Equivalent anneal time of an interconnect thermal cycle

1. Model and result

Consider a magnetic tunnel junction stack that is heated once for each dielectric deposition made above it. We want to replace each heating cycle, ramps included, by a plain hold at the peak temperature that does the same damage.

The cycle has three parts. The stack is heated from a start temperature T_s to a peak temperature T₀ at a constant rate b > 0. It is held at T₀ for a time t_h, and it is then cooled to T_s at the same rate b. The stack has a single temperature T(t) at each moment, and the time outside the cycle is not counted. Temperatures in formulas are absolute, and k is Boltzmann's constant.

The damage is described by one number X, such as the mean-square displacement of atoms at an interface or the fraction of interface sites that have reacted. We take it to obey

dX/dt = g(X) r(T),   r(T) = ν exp(−E/(kT)).   (1)

The activation energy E and the prefactor ν are positive constants. The function g does not depend on temperature, and it is positive and continuously differentiable over the range of X that is reached. A constant g describes damage that grows linearly during a hold, and g = 1 − X describes a reaction that saturates.

The equivalent time t_eq is the length of a hold at T₀ that takes the stack from the same initial damage to the same final damage as the whole cycle. Three abbreviations will be used:

ε = kT₀/E,
θ = kT₀²/E = εT₀,
U = (E/k)(1/T_s − 1/T₀) = (T₀/T_s − 1)/ε.   (2)

Here ε is a pure number and θ is a temperature interval. The number U measures the depth of the ramp, since r(T_s)/r(T₀) = exp(−U).

The result to be derived is

t_eq ≈ t_h + 2θ/b = t_h + 2kT₀²/(Eb).   (3)

It holds to leading order in ε, in the following sense: as ε tends to zero at a fixed ratio T₀/T_s > 1, the ratio of t_eq − t_h to 2θ/b tends to 1. In this limit U grows as 1/ε. Each ramp then counts as much as a hold of length θ/b, which is the time the ramp takes to cross the interval θ.

2. First derivation: summing the dose over the cycle

This route adds up the contributions of all moments of the cycle and estimates the resulting integral from its hot end.

Step 1. Separate the variables.

Let G(X) be an antiderivative of 1/g(X). Dividing (1) by g and integrating from the initial damage X_i to the final damage X_f gives

G(X_f) − G(X_i) = ∫ r(T(t)) dt,   (4)

where the integral runs over the cycle. Call the right side the dose. Since g is positive, G is strictly increasing, so two treatments that start from the same X_i end at the same X_f if and only if their doses are equal. A hold at T₀ of length t_eq has the dose r(T₀) t_eq. Therefore

t_eq = ∫ exp[−(E/k)(1/T(t) − 1/T₀)] dt.   (5)

Both g and ν have dropped out.

Step 2. Split the cycle.

During the hold the integrand of (5) equals 1, and the hold contributes t_h. On either ramp the stack spends a time dT/b in a temperature interval of width dT. The two ramps therefore contribute the same amount τ:

t_eq = t_h + 2τ,
τ = (1/b) ∫ exp[−(E/k)(1/T − 1/T₀)] dT, from T_s to T₀.   (6)

Step 3. Use the exponent as the variable.

Put u = (E/k)(1/T − 1/T₀). This variable is 0 at the peak and U at the foot of the ramp. Solving for T and differentiating gives

T = T₀/(1 + εu),   dT = −θ du/(1 + εu)².

The minus sign is absorbed by exchanging the limits, and (6) becomes

τ = (θ/b) J,
J = ∫ exp(−u)/(1 + εu)² du, from 0 to U.   (7)

The factor θ/b carries the dimension of time. It remains to show that the pure number J tends to 1.

Step 4. Bound the integral.

Write y = εu, which is not negative. Multiplying out confirms the identity

1/(1 + y)² = 1 − 2y + y²(3 + 2y)/(1 + y)².

The last term lies between 0 and 3y², because 3 + 2y ≤ 3(1 + y)². We insert the identity in (7) and use three elementary integrals. From 0 to U, the integral of exp(−u) is 1 − exp(−U), and that of u exp(−u) is 1 − (1 + U) exp(−U). The integral of u² exp(−u) is less than its value over the whole positive axis, which is 2. The outcome is

J = 1 − 2ε + [2ε(1 + U) − 1] exp(−U) + R,
0 ≤ R ≤ 6ε².   (8)

For a simpler pair of bounds, drop the non-negative terms R and 2ε(1 + U) exp(−U) from (8), and note that the integrand of (7) is at most exp(−u). Then

1 − 2ε − exp(−U) ≤ J < 1.   (9)

Step 5. Take the limit.

At fixed T₀/T_s the number U is proportional to 1/ε, so exp(−U) vanishes faster than any power of ε. By (9), J tends to 1. Hence τ tends to θ/b in ratio, and (6) gives the result (3).

The bounds also fix the sign and the size of the error:

0 < (t_h + 2θ/b) − t_eq ≤ (2θ/b)[2ε + exp(−U)].   (10)

Within the model, a thermal budget computed with (3) thus overstates the equivalent time and errs on the safe side.

The same integral shows which part of a ramp does the damage. Since T ≤ T₀, we have u = (E/k)(T₀ − T)/(T T₀) ≥ (T₀ − T)/θ. The part of a ramp that lies more than nθ below the peak therefore has u > n, and by (7) it contributes less than (θ/b) exp(−n) to the equivalent time.

3. Second derivation: a differential equation for the age of the stack

This route does not form the dose integral. It follows the stack through the cycle, asks at each moment how old the stack would be on the isothermal damage curve of its present temperature, and bounds that age by a comparison argument.

Step 1. Define the age.

Let F(s) be the solution of dF/ds = g(F) with F(0) = X_i. By (1), a stack held at a constant temperature T for a time t has the damage F(r(T) t). Because g is positive, F is strictly increasing. At any moment of the cycle we can therefore define a unique age a ≥ 0 by

X = F(r(T) a).   (11)

The age is the time that a hold at the present temperature would have needed to produce the present damage. In this language the equivalent time is defined by X_f = F(r(T₀) t_eq).

Step 2. Find how the age changes.

Introduce the local temperature scale Θ(T) = kT²/E. It satisfies dr/dT = r/Θ, and Θ(T₀) = θ. Differentiating (11) with respect to time gives

dX/dt = g(X) r [da/dt + (a/Θ) dT/dt].

By (1) the left side equals g(X) r, so the bracket equals 1:

da/dt = 1 − (a/Θ) dT/dt.   (12)

The first term is the passing of time. The second lowers the age during heating, because a hotter hold would have produced the same damage sooner.

On the heating ramp dT/dt = b. Writing A(T) for the age on this ramp, we obtain

dA/dT = 1/b − A/Θ,   A(T_s) = 0.   (13)

During the hold dT/dt = 0, and the age grows by t_h. Cooling thus begins at the age A(T₀) + t_h.

Step 3. Treat the cooling ramp.

At a moment during cooling, let C(T) be the length of a hold at the present temperature T that would take the stack from its present damage to the final damage X_f. Such a hold adds C to the age, so

X_f = F(r(T)(a + C)).   (14)

Since X_f is a fixed number, the product r(T)(a + C) stays constant along the ramp. With dT/dt = −b this requires

d(a + C)/dt = b(a + C)/Θ.

On the same ramp (12) reads da/dt = 1 + ba/Θ. Subtracting gives dC/dt = −1 + bC/Θ, and division by dT/dt = −b gives

dC/dT = 1/b − C/Θ,   C(T_s) = 0.

The end condition says that no damage remains to be done at the foot of the ramp. This is the linear equation (13) with the same condition at T_s. By the uniqueness theorem for linear differential equations with continuous coefficients, C(T) = A(T). Evaluating (14) at the start of cooling then yields

t_eq = A(T₀) + t_h + C(T₀) = t_h + 2·A(T₀).   (15)

Step 4. Scale the age.

Put A = Θw/b, where w(T) is a pure number and is not negative. Since dΘ/dT = 2kT/E, equation (13) becomes

Θ dw/dT = 1 − p(T) w,   p(T) = 1 + 2kT/E,   w(T_s) = 0.   (16)

This is a relaxation equation: w rises while it is below 1/p and would fall if it were above. Along the ramp the coefficient p lies between its two end values,

p_s = 1 + 2εT_s/T₀   and   p₀ = 1 + 2ε.

Step 5. Compare with constant coefficients.

Let q(T) = r(T_s)/r(T). It equals 1 at T_s, equals exp(−U) at T₀, and obeys Θ dq/dT = −q. For a positive constant m, define

v(T) = (1 − q^m)/m.

Differentiation shows that Θ dv/dT = q^m = 1 − mv, with v(T_s) = 0. So v solves (16) with p replaced by m. Subtracting this equation from (16) gives

Θ d(w − v)/dT + m(w − v) = (m − p) w,

which can be written as

d/dT [(w − v)/q^m] = (m − p) w/(Θ q^m).   (17)

The bracket on the left is zero at T_s. If we choose m = p₀, the right side is nowhere negative, and so w ≥ v along the whole ramp. If we choose m = p_s, the right side is nowhere positive, and so w ≤ v. At the peak these two statements read

[1 − exp(−p₀U)]/p₀ ≤ w(T₀) ≤ [1 − exp(−p_s U)]/p_s.   (18)

Step 6. Take the limit.

As ε tends to zero at fixed T₀/T_s, both p₀ and p_s tend to 1 and U grows without bound. Both sides of (18) tend to 1, and w(T₀) does so with them. Since A(T₀) = (θ/b) w(T₀), equation (15) gives

t_eq ≈ t_h + 2θ/b = t_h + 2kT₀²/(Eb),

which is (3) again. In this picture θ/b is the age at which the two terms of (12) balance at the peak of the heating ramp: the stack gains age by the passing of time as fast as it loses age by getting hotter.

4. What each route assumes

Both routes rest on the rate law (1). There is one damage variable, its rate is a function of the damage times a function of temperature, and E and ν are the same over the whole range from T_s to T₀. Both take T(t) to be the temperature of the stack itself, with linear ramps of equal rate. Neither needs the form of g or the value of ν. For the step to (3), both use ε ≪ 1 and U ≫ 1. The first condition says that θ is small compared with T₀. The second says that the rate at the foot of the ramp is small compared with the rate at the peak. Neither route places a condition on t_h, so (3) includes a cycle with no hold.

The first route uses the product form of (1) to separate the variables and so to define an additive dose. Up to (5) it accepts any piecewise continuous temperature history. The linear ramp enters through the constant factor 1/b in (6), and heating and cooling count equally because they spend equal times at equal temperatures. The Arrhenius form enters through the substitution that leads to (7). This route delivers the first correction, the term −2ε in (8), with a bound on the remainder.

The second route uses the product form of (1) to put all isothermal damage curves on one curve F. It needs a temperature history that can be differentiated on each segment, and ramps that are monotonic so that T can serve as the variable. It does not presuppose that heating and cooling count equally. That follows because the age on heating and the remaining time on cooling obey the same equation. The Arrhenius form enters through the scale Θ(T) and its slope, and the bounds use the fact that p(T) increases with T.

Comparing (6) and (7) with (15) shows that J = w(T₀), so (9) and (18) bound the same number. In both routes each ramp is governed by its own rate. With a heating rate b₁ and a cooling rate b₂, the term 2θ/b in (3) is therefore replaced by θ(1/b₁ + 1/b₂).

5. Repeated depositions at 350 °C

Take N = 12 dielectric depositions, each with a hold of t_h = 60 s at 350 °C, so that T₀ = 623.15 K. Each cycle starts and ends at 100 °C, and the ramps run at b = 1 K/s. The junction is a model stack with one damage mechanism and an assumed activation energy E = 2 eV. The numbers that follow belong to this model.

The definitions (2) give ε = 0.0268, θ = 16.7 K and U = 25.0. The two ramps add 2θ/b = 33.5 s to the hold, and (3) gives t_eq ≈ 93.5 s per cycle. Each ramp lasts 250 s, but the part of it that lies more than 3θ = 50.2 K below the peak contributes less than 0.83 s.

Numerical integration of (7) gives J = 0.9502. This lies between the bounds of the first route, 0.9463 and 1, and between those of the second route, 0.9490 and 0.9688. The corresponding equivalent time is 91.8 s, which (3) exceeds by 1.8 percent. Counting the hold alone would miss 35 percent of the dose.

How close does a ramp come to its leading-order value θ/b at other activation energies? The plot shows J = τ/(θ/b) against E, together with the bounds (9) and (18), for ramps between 100 °C and 350 °C. The integral stays between the bounds of both routes, closest to the lower bound in (18), and it rises toward the value 1 used in (3) as E grows and ε falls.

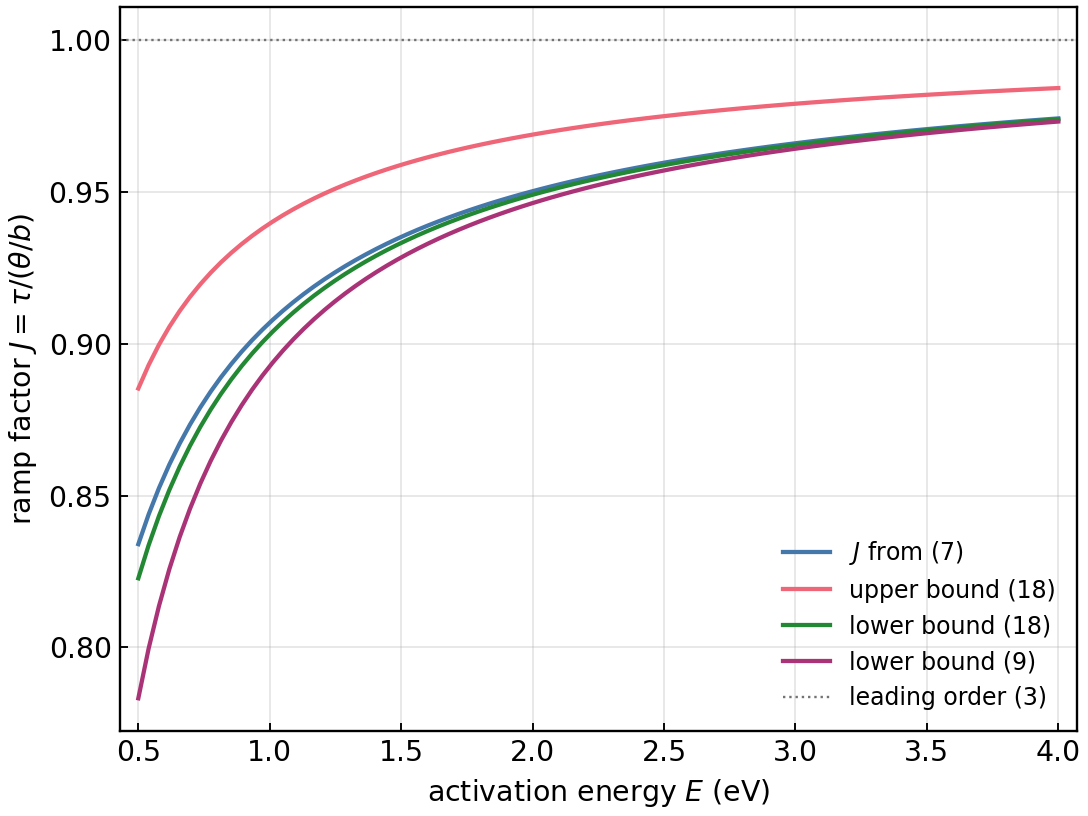

By (4), each cycle raises G by the same amount, whatever damage the stack has already received. The N cycles are therefore equivalent to one hold of length

t_N = N t_eq ≈ N(t_h + 2θ/b).   (19)

Here t_N ≈ 1122 s, of which the holds supply 720 s. The ramp term is paid once per deposition, so dividing a fixed total hold time among more depositions raises the budget by 2θ/b for each added cycle. At leading order the ramps count as much as the hold when b = 2θ/t_h, which is 0.558 K/s in this example.

To turn the time into a damage figure, let X be the mean-square displacement of a diffusing species along the normal to the layers. It starts from zero and obeys dX/dt = 2D(T), where the diffusion coefficient D has the activation energy E. With an assumed D(T₀) = 0.0001 nm²/s, the root-mean-square displacement after all depositions is √(2D(T₀) t_N) ≈ 0.474 nm. The holds alone would give 0.379 nm.

Suppose that the anneal allowance of the stack is stated at a reference temperature T_ref of 400 °C. Equating doses, r(T_ref) t_ref = r(T₀) t_N, gives the time that the depositions use up at that temperature:

t_ref = t_N exp[−(E/k)(1/T₀ − 1/T_ref)].   (20)

The table repeats the calculation for two further assumed activation energies. Its last column uses (19) and (20).

E (eV) | θ (K) | t_eq from (3) (s) | t_eq from (6) and (7) (s) | t_ref (s)
1 | 33.5 | 126.9 | 120.7 | 382
2 | 16.7 | 93.5 | 91.8 | 70.5
3 | 11.2 | 82.3 | 81.5 | 15.6

In each row (3) lies above the integrated value, as (10) requires. The ramp term varies as 1/E, so a mechanism with a lower activation energy collects more equivalent time from the same ramps. If a stack has several independent damage variables, each obeying (1) with its own E, then each has its own equivalent time and is compared with its own allowance.